# How exact must a force bias be?

In auxiliary-field quantum Monte Carlo, interacting electrons are replaced by independent ones moving in random fields. Each sample, called a walker, carries a weight, and every imaginary-time step $\tau$ multiplies that weight by a factor $I$. A good simulation keeps the random spread of $I$ small. It does so with a *force bias*, a shift of the random fields chosen from the walker's present state.

The figure follows one step of one walker in a small model: three electrons in three orbitals, with made-up round-number parameters and two random fields, $x_1$ and $x_2$. The curves are leading-order formulas in $\tau$; the yellow points come from the full calculation.

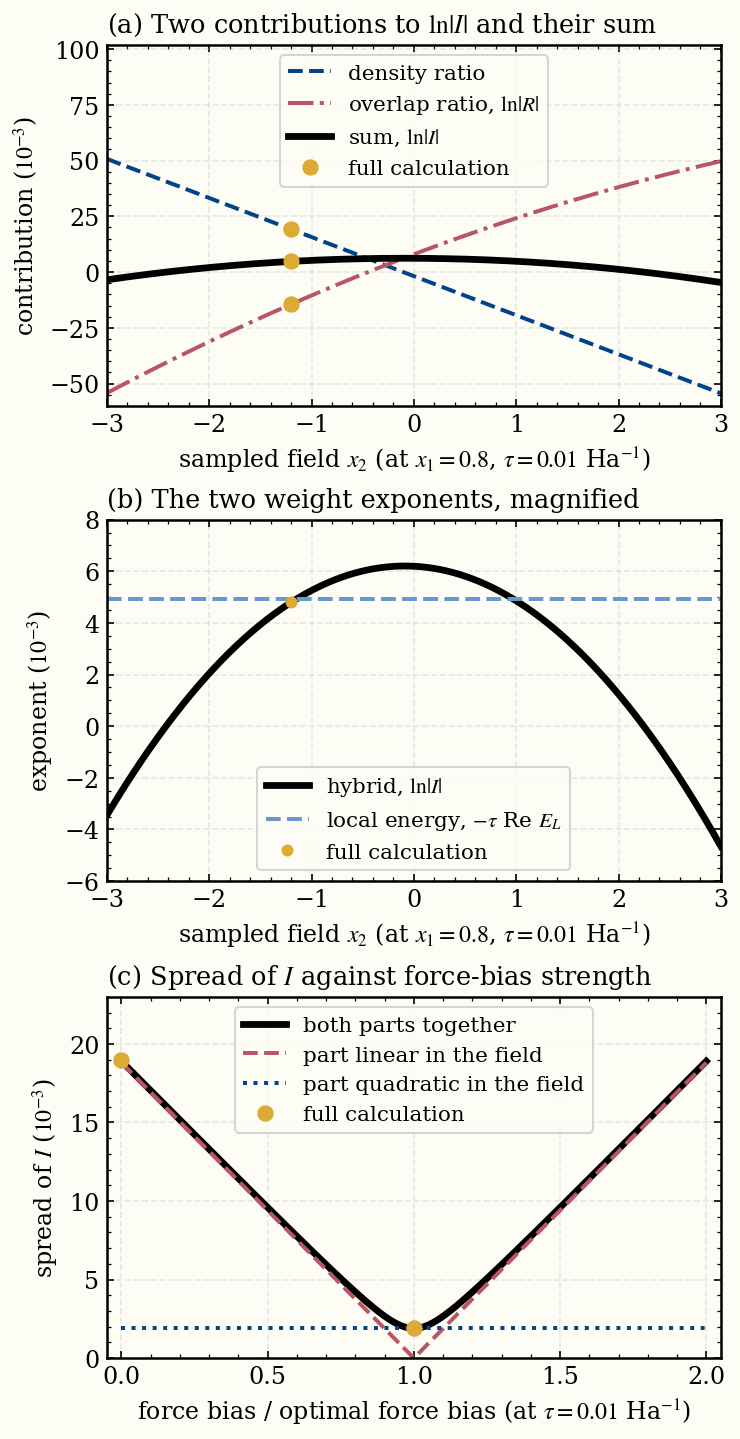

**Panel (a): cancellation.** The weight factor has two parts. One is the overlap ratio $R$, which compares the walker's overlap with a fixed trial state after and before the step. The other is a density ratio, which corrects for having shifted the fields. At the optimal bias, shown here, their slopes at the centre are opposite, so the black sum has almost no tilt.

**Panel (b): what survives.** Magnified, the sum is an arch. The flat dashed line is the exponent obtained from the local energy $E_L$, an energy estimate that doesn't depend on the sampled field. The vertical distance between arch and line is the leftover noise, quadratic in the fields.

**Panel (c): a dial for the bias.** Away from the optimal setting, 1.0, the cancellation is incomplete and a linear part returns. Call the range of settings where the dashed linear part lies below the dotted quadratic part the *quiet window*.

## Question

The random fields enter the propagation only through the products $\sqrt{\tau}\,x_1$ and $\sqrt{\tau}\,x_2$. Suppose $\tau$ is cut from 0.01 to 0.0025 Ha$^{-1}$ for the same walker, and panel (c) is redrawn with the same horizontal axis. How wide is the quiet window now, from edge to edge?

- **A.** About 0.05
- **B.** About 0.10
- **C.** About 0.20
- **D.** About 0.40

## Answer: B

Start with the window as drawn, by finding the two places where the dashed V meets the dotted line. Then rescale the two parts.

A term linear in the fields carries one factor $\sqrt{\tau}$; a quadratic term carries two, which makes $\tau$. Cutting $\tau$ to a quarter therefore halves the height of the V at every setting, but lowers the dotted line to a quarter. The line now meets the V at half the former distance from 1.0, and the window is half as wide.

The heights in the panel confirm this. The V starts at about 19 on the left and the dotted line lies near 1.9. After the cut these become about 9.5 and 0.475. Since the V falls linearly to zero over one unit of the axis, each edge lies $0.475/9.5 = 0.05$ from the centre, which gives a full width of 0.10.

So a smaller step lowers the noise at every setting, yet it demands a *more* exact bias if the linear part is to stay below the quadratic one. The quadratic part shrinks faster, and a given fractional error in the bias stands out more clearly above it.

**Why not A?** This width results if the dotted line drops to a quarter while the V stays where it is: $0.475/19 = 0.025$ on each side. But the linear part shrinks too. You also get 0.05 by measuring from the centre to only one edge.

**Why not C?** This is the window already drawn. It would stay the same only if both parts shrank by the same factor, and they contain different powers of $\sqrt{\tau}$.

**Why not D?** A doubled window needs the linear part to shrink twice as much as the quadratic part. That exchanges the two scalings: it gives $\tau$ to the V and $\sqrt{\tau}$ to the dotted line.